# The Stoney formula for a thin film on an isotropic wafer

A film bonded to a wafer under tension pulls on one face of the wafer. If nothing holds the wafer, it contracts and bends until the force and the moment on each cross-section vanish. These two conditions fix the curvature, and their thin-film limit is the Stoney formula.

## Premises and conventions

A film of thickness $h_f$ covers one face of a circular substrate of thickness $h_s$ and radius $R$. The origin is at the centre of the substrate's midplane, the $z$ axis points toward the film, and $r^2=x^2+y^2$. The substrate occupies $-h_s/2\le z\le h_s/2$ and the film $h_s/2\le z\le h_s/2+h_f$, so the midplane of the film lies at

$$
z=d=\frac{h_s+h_f}{2}.
$$

Tensile stress is positive. The deflection $w$ of the substrate's midplane is measured along $+z$, and the curvature is $\kappa=\mathrm d^2w/\mathrm dr^2$. A positive $\kappa$ therefore puts the film on the concave side. The subscripts $f$ and $s$ denote film and substrate.

The derivation rests on six premises.

1. **Materials.** Each layer is homogeneous, isotropic, linearly elastic and of uniform thickness, with Young's modulus $E>0$ and Poisson's ratio $-1<\nu<1/2$.
2. **Bond.** The displacement and the traction are continuous across the interface.
3. **Mismatch.** In the reference state the substrate is flat and unstressed, and the film carries the uniform equibiaxial stress $\sigma_{xx}=\sigma_{yy}=s_f$, with all other components zero. This state is held by an outward force $s_fh_f$ per unit length on the rim of the film. Displacements and strains are measured from it.
4. **Linear kinematics.** The strain is $\varepsilon_{ij}=\tfrac12(\partial_iu_j+\partial_ju_i)$, where $\mathbf u$ is the displacement, and equilibrium is written on the reference geometry.
5. **Free wafer.** In the final state the holding force has been removed, and no body force, support or surface load acts. The wafer is wide, $R\gg h_s+h_f$, and the condition at its rim is imposed on the resultant force and moment per unit length.
6. **Thin film.** The film is thin compared with the substrate, and its in-plane stiffness is small compared with the substrate's. Equation (9) defines the two ratios concerned.

We first solve the problem under premises 1 to 5, for any thickness ratio, and then apply premise 6.

## The stress state

The reference stress singles out no direction and no position in the plane. We therefore seek a final stress field of the same symmetry,

$$
\sigma_{xx}=\sigma_{yy}=\sigma(z),\qquad \sigma_{zz}=\sigma_{xy}=\sigma_{xz}=\sigma_{yz}=0, \tag{1}
$$

and show that it can meet every condition of the problem.

The equilibrium equations $\partial_j\sigma_{ij}=0$ hold for any function $\sigma(z)$, because the two nonzero components are differentiated with respect to $x$ and $y$, on which they do not depend. The traction on a plane of constant $z$ has the components $\sigma_{xz}$, $\sigma_{yz}$ and $\sigma_{zz}$, which all vanish. Both faces are thus free of load, and the traction is continuous at the interface.

Let $s(z)$ be the reference stress, equal to $s_f$ in the film and to zero in the substrate. Hooke's law relates the strain to the change $\Delta\sigma_{ij}$ of the stress from the reference state:

$$
\varepsilon_{ij}=\frac{1+\nu}{E}\,\Delta\sigma_{ij}-\frac{\nu}{E}\,\Delta\sigma_{kk}\,\delta_{ij},
$$

with repeated indices summed and $\delta_{ij}$ the Kronecker symbol. For the field (1), $\Delta\sigma_{xx}=\Delta\sigma_{yy}=\sigma-s$ and $\Delta\sigma_{kk}=2(\sigma-s)$. The shear strains vanish, and the normal strains are

$$
\varepsilon_{xx}=\varepsilon_{yy}\equiv\varepsilon(z)=\frac{1-\nu}{E}\,(\sigma-s),\qquad
\varepsilon_{zz}=-\frac{2\nu}{E}\,(\sigma-s). \tag{2}
$$

Solving the first relation for the stress gives

$$
\sigma(z)=s(z)+M\,\varepsilon(z),\qquad M=\frac{E}{1-\nu}, \tag{3}
$$

where the biaxial modulus $M$ takes the value $M_f$ in the film and $M_s$ in the substrate. The factor $1-\nu$ arises because the stress along each in-plane axis produces a Poisson strain along the other.

By (3), the film would be free of stress at $\varepsilon=-s_f/M_f$. The mismatch strain $\varepsilon_m=s_f/M_f$ is thus the elastic strain that makes the stress-free film fit the undeformed substrate.

## Compatibility and the spherical shape

The strains must derive from a displacement field. One of the compatibility conditions for this is

$$
\frac{\partial^2\varepsilon_{xx}}{\partial z^2}+\frac{\partial^2\varepsilon_{zz}}{\partial x^2}=2\,\frac{\partial^2\varepsilon_{xz}}{\partial x\,\partial z}.
$$

Since $\varepsilon_{zz}$ does not depend on $x$ and $\varepsilon_{xz}=0$, it reduces to $\mathrm d^2\varepsilon/\mathrm dz^2=0$. Within each layer the in-plane strain is therefore linear in $z$:

$$
\varepsilon(z)=\varepsilon_0-\kappa z. \tag{4}
$$

Here $\varepsilon_0$ and $\kappa$ are constants, and the displacement field will identify $\kappa$ as the curvature. Up to a rigid motion that field is

$$
u_x=x\,(\varepsilon_0-\kappa z),\qquad u_y=y\,(\varepsilon_0-\kappa z),\qquad
u_z=\tfrac12\kappa\,(x^2+y^2)+g(z), \tag{5}
$$

with $\mathrm dg/\mathrm dz=\varepsilon_{zz}(z)$. Differentiation returns the normal strains (2) and (4). It also gives $2\varepsilon_{xz}=-\kappa x+\kappa x=0$, and likewise $\varepsilon_{yz}=\varepsilon_{xy}=0$. The existence of this field establishes the remaining compatibility conditions.

So far each layer could have its own constants. Continuity of $u_z$ over the whole interface requires the same coefficient of $x^2+y^2$ on both sides, because a rigid motion contributes no quadratic term. Both layers therefore have the same $\kappa$. Continuity of $u_x$ and $u_y$ requires the same in-plane strain at $z=h_s/2$, so both also have the same $\varepsilon_0$. The integration constants in $g$ are chosen to make it continuous, with $g(0)=0$.

Equation (4) now holds through the whole thickness, and $\varepsilon_0$ is the strain of the substrate's midplane. The deflection of that plane is

$$
w(r)=\tfrac12\kappa r^2. \tag{6}
$$

Its second derivative along every in-plane direction equals $\kappa$ at every point. A sphere of curvature $\kappa$ tangent to the plane $z=0$ at the origin has the height $(1-\sqrt{1-\kappa^2r^2})/\kappa$, whose expansion for small slope $\kappa r$ begins with (6). In this sense the wafer takes a spherical shape.

## Force and moment balance

On a cross-section with in-plane unit normal $\mathbf n$, the field (1) exerts the traction $\sigma(z)\,\mathbf n$. Its resultant force and its moment about the substrate's midplane, both per unit length, are

$$
N=\int\sigma\,\mathrm dz,\qquad Q=\int\sigma z\,\mathrm dz,
$$

with the integrals taken through both layers. They are the same on every cross-section, the rim included, so premise 5 requires $N=0$ and $Q=0$.

In the substrate $\sigma=M_s(\varepsilon_0-\kappa z)$. Odd powers of $z$ integrate to zero between $-h_s/2$ and $h_s/2$, and $z^2$ integrates to $h_s^3/12$. The substrate thus contributes $M_sh_s\varepsilon_0$ to $N$ and $-M_sh_s^3\kappa/12$ to $Q$.

In the film we put $z=d+\zeta$, with $-h_f/2\le\zeta\le h_f/2$. Its stress becomes $\sigma=\bar\sigma_f-M_f\kappa\zeta$, where

$$
\bar\sigma_f=s_f+M_f(\varepsilon_0-\kappa d) \tag{7}
$$

is the mean film stress in the bent state. The film contributes $\bar\sigma_fh_f$ to $N$. Its contribution to $Q$ is

$$
\int_{-h_f/2}^{h_f/2}(\bar\sigma_f-M_f\kappa\zeta)(d+\zeta)\,\mathrm d\zeta=\bar\sigma_fh_fd-\frac{M_fh_f^3\kappa}{12}.
$$

Adding the two layers gives the balance conditions

$$
\begin{aligned}
N&=M_sh_s\varepsilon_0+\bar\sigma_fh_f=0,\\
Q&=\bar\sigma_fh_fd-\frac{\kappa}{12}\left(M_sh_s^3+M_fh_f^3\right)=0.
\end{aligned} \tag{8}
$$

With (8) satisfied, the field obeys equilibrium, Hooke's law, compatibility and the conditions on the faces and the interface. Premise 1 makes the elastic energy positive definite, so by Kirchhoff's uniqueness theorem it is the solution, up to a rigid motion, for the rim traction $\sigma(z)\,\mathbf n$. Making the rim free point by point requires adding the opposite traction, which has zero force and zero moment on each element of the rim. By Saint-Venant's principle, the effect of such a load decays over a distance of the order of the wafer's thickness. The results below refer to the interior of the wafer, outside this edge zone.

## Solution for any thickness ratio

Define the thickness ratio and the stiffness ratio

$$
\eta=\frac{h_f}{h_s},\qquad \delta=\frac{M_fh_f}{M_sh_s}. \tag{9}
$$

Then $d=h_s(1+\eta)/2$ and $M_fh_f^3=\delta\eta^2M_sh_s^3$, and the conditions (8) give

$$
\varepsilon_0=-\frac{\bar\sigma_f\,\eta}{M_s},\qquad
\kappa=\frac{6\bar\sigma_fh_f}{M_sh_s^2}\,\frac{1+\eta}{1+\delta\eta^2}. \tag{10}
$$

To express $\bar\sigma_f$ through $s_f$, insert (10) into (7). The two strain terms are $M_f\varepsilon_0=-\delta\bar\sigma_f$ and $M_f\kappa d=3\delta(1+\eta)^2\bar\sigma_f/(1+\delta\eta^2)$, so that

$$
\bar\sigma_f\left[1+\delta+\frac{3\delta(1+\eta)^2}{1+\delta\eta^2}\right]=s_f.
$$

Over the common denominator $1+\delta\eta^2$, the bracket has the numerator

$$
\begin{aligned}
D&=(1+\delta)(1+\delta\eta^2)+3\delta(1+\eta)^2\\
&=1+4\delta+6\delta\eta+4\delta\eta^2+\delta^2\eta^2.
\end{aligned} \tag{11}
$$

The mean film stress and the curvature are therefore

$$
\bar\sigma_f=s_f\,\frac{1+\delta\eta^2}{D},\qquad
\kappa=\frac{6s_fh_f}{M_sh_s^2}\,\frac{1+\eta}{D}. \tag{12}
$$

Since $D$ is positive, $\kappa$ has the sign of $s_f$. A tensile film lies on the concave side of the bent wafer and a compressive film on the convex side.

## The thin-film limit

Premise 6 states that $\eta\ll1$ and $\delta\ll1$. As both ratios tend to zero, $D\to1$ and the factor $(1+\eta)/D$ in (12) tends to one. With $M_s=E_s/(1-\nu_s)$, the curvature reduces to the **Stoney formula**

$$
\boxed{\;\kappa_{\mathrm{St}}=\frac{6s_fh_f}{M_sh_s^2}=\frac{6\,(1-\nu_s)\,s_fh_f}{E_s\,h_s^2}\;} \tag{13}
$$

The film enters through the product $s_fh_f$, its force per unit length, and its elastic constants do not appear. In the same limit $\bar\sigma_f\to s_f$, so the stress in (13) may be read as that of the flat state or of the bent state. The independence of the film's elastic constants holds at a given stress. At a given mismatch strain, substituting $s_f=M_f\varepsilon_m$ gives $\kappa_{\mathrm{St}}=6\delta\varepsilon_m/h_s$, which is proportional to $M_f$.

The error of the limit follows from (12). To first order in the two ratios,

$$
\frac{\kappa}{\kappa_{\mathrm{St}}}=\frac{1+\eta}{D}\simeq1+\eta-4\delta. \tag{14}
$$

The term $\eta$ comes from the film's lever arm, which is $d$ rather than $h_s/2$. The term $-4\delta$ comes from the relaxation of the film stress as the substrate deforms, since (12) gives $\bar\sigma_f\simeq s_f(1-4\delta)$. If $\eta\to0$ at fixed $\delta$, the ratio (14) tends to $1/(1+4\delta)$. A small thickness ratio is therefore insufficient for (13), and the stiffness ratio must be small as well.

### Stress in the substrate

In the thin-film limit (10) gives $\varepsilon_0=-s_f\eta/M_s$. Inserting this strain and (13) into (3) and (4) yields

$$
\sigma_s(z)=-s_f\,\frac{h_f}{h_s}\left(1+\frac{6z}{h_s}\right). \tag{15}
$$

The substrate stress is $-4\eta s_f$ at the interface and $+2\eta s_f$ at the back face. It vanishes at $z=-h_s/6$, two thirds of the substrate's thickness below the interface, whatever the film stress and the moduli.

### Bow and the range of linear kinematics

The bow $b$ is the height of the rim above the centre. From (6) and (13),

$$
b=\tfrac12\kappa_{\mathrm{St}}R^2=\frac{3s_fh_fR^2}{M_sh_s^2},
\qquad\text{or}\qquad
s_f=\frac{M_sh_s^2\,b}{3h_fR^2}. \tag{16}
$$

The second form gives the film stress from the bow, the dimensions and the substrate's biaxial modulus.

The finite (Green–Lagrange) radial strain of the midplane contains the term $\tfrac12(\mathrm dw/\mathrm dr)^2$, which premise 4 omits. By (6) this term is largest at the rim, where it equals $\kappa^2R^2/2$. The bending strain retained in (4) has the magnitude $|\kappa|h_s/2$ at the faces of the substrate. The omitted term is small compared with the retained one when

$$
\frac{|\kappa|R^2}{h_s}=\frac{2|b|}{h_s}\ll1. \tag{17}
$$

We accordingly apply (13) under premises 1 to 6, with a bow that is small compared with the substrate's thickness.

## The same result from the energy

The energy shows why the film's modulus drops out. A strain increment in the field (1) does the work $2\sigma\,\mathrm d\varepsilon$ per unit volume, because the two in-plane directions contribute equally and $\sigma_{zz}=0$. Integrating with (3) from the reference state gives the energy density $2s\varepsilon+M\varepsilon^2$. With (4), the change in energy per unit area is

$$
\begin{aligned}
U={}&M_sh_s\left(\varepsilon_0^2+\frac{\kappa^2h_s^2}{12}\right)+2s_fh_f(\varepsilon_0-\kappa d)\\
&+M_fh_f\left[(\varepsilon_0-\kappa d)^2+\frac{\kappa^2h_f^2}{12}\right].
\end{aligned} \tag{18}
$$

Differentiation gives $\partial U/\partial\varepsilon_0=2N$ and $\partial U/\partial\kappa=-2Q$. The balance conditions (8) thus locate the stationary point of $U$, which is a minimum because the quadratic part of (18) is positive definite.

The term that drives the deformation is the linear one, the work of the stress already present in the film, and it contains no elastic constant. The modulus $M_f$ appears in the last term, whose prefactor is $\delta$ times that of the substrate's term. Dropping the last term and putting $d=h_s/2$, as premise 6 allows, leaves

$$
U_0=M_sh_s\varepsilon_0^2+2s_fh_f\varepsilon_0+\frac{M_sh_s^3}{12}\kappa^2-s_fh_fh_s\kappa.
$$

The condition $\partial U_0/\partial\kappa=0$ reads $M_sh_s^3\kappa/6=s_fh_fh_s$, which is (13).

## Numerical illustration: a tensile nitride film on a silica wafer

Consider a model of a tensile silicon nitride film on a fused silica wafer. The wafer has a radius of 50 mm and a thickness of 500 µm, and the film is 50 nm thick. For the model substrate we assume $E_s$ = 70 GPa and $\nu_s$ = 0.2. For the model film we assume a stress $s_f$ = 800 MPa, with $E_f$ = 250 GPa and $\nu_f$ = 0.25. The results belong to this model and are not data on the two materials.

The biaxial moduli are $M_s$ = 87.5 GPa and $M_f$ = 333 GPa, and the mismatch strain is $\varepsilon_m$ = 0.00240. The ratios (9) are $\eta$ = 1.00 × 10⁻⁴ and $\delta$ = 3.81 × 10⁻⁴, both small as premise 6 requires. The film's force per unit length is $s_fh_f$ = 40 N/m. Equations (13), (15) and (16) then give the following values, none of which uses $E_f$ or $\nu_f$.

| Quantity | Expression | Value |
|---|---|---|
| Curvature | $\kappa_{\mathrm{St}}$ | 0.0110 m⁻¹ |
| Radius of curvature | $1/\kappa_{\mathrm{St}}$ | 91.1 m |
| Bow | $\kappa_{\mathrm{St}}R^2/2$ | 13.7 µm |
| Substrate stress at the interface | $-4\eta s_f$ | −0.320 MPa |
| Substrate stress at the back face | $2\eta s_f$ | 0.160 MPa |

The curvature is positive, so the coated face is concave. The ratio in (17) is $2b/h_s$ = 0.0549, which places the omitted strain term below a tenth of the retained bending strain.

The two-layer solution (12), which does use the film's elastic constants, gives a curvature lower than $\kappa_{\mathrm{St}}$ by 0.142 %. Its mean film stress in the bent state lies 1.22 MPa below the reference value of 800 MPa. Doubling $E_f$ at the same $s_f$ lowers the two-layer curvature by a further 0.152 %, whereas doubling $E_s$ halves the Stoney curvature.

The film thickness $h_f$ sets both ratios in (9), and the plot shows $\kappa/\kappa_{\mathrm{St}}$ against it at fixed $h_s$ = 500 µm, $M_s$ = 87.5 GPa and $M_f$ = 333 GPa, with a further curve for doubled $E_f$. The two-layer curvature stays close to the Stoney value for films as thin as the model's 50 nm, but falls well below it while the film is still much thinner than the wafer, and sooner for the stiffer film. The first-order form (14) follows the initial drop and then overestimates it.

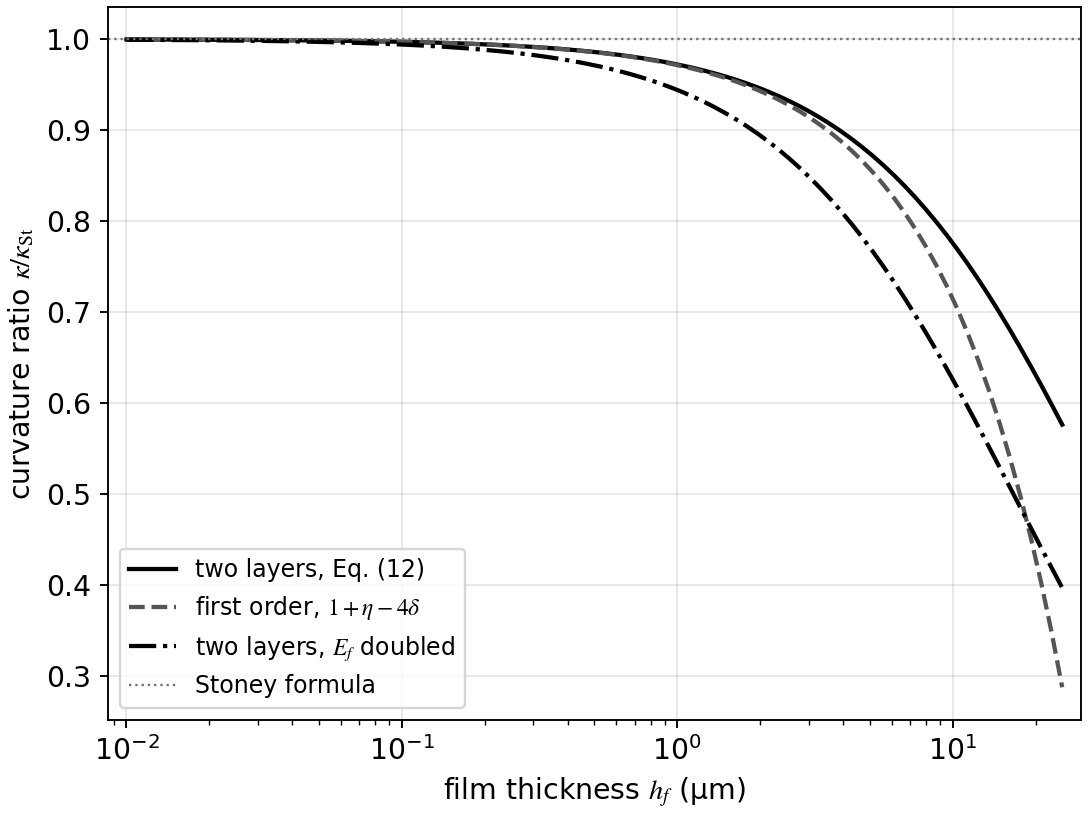

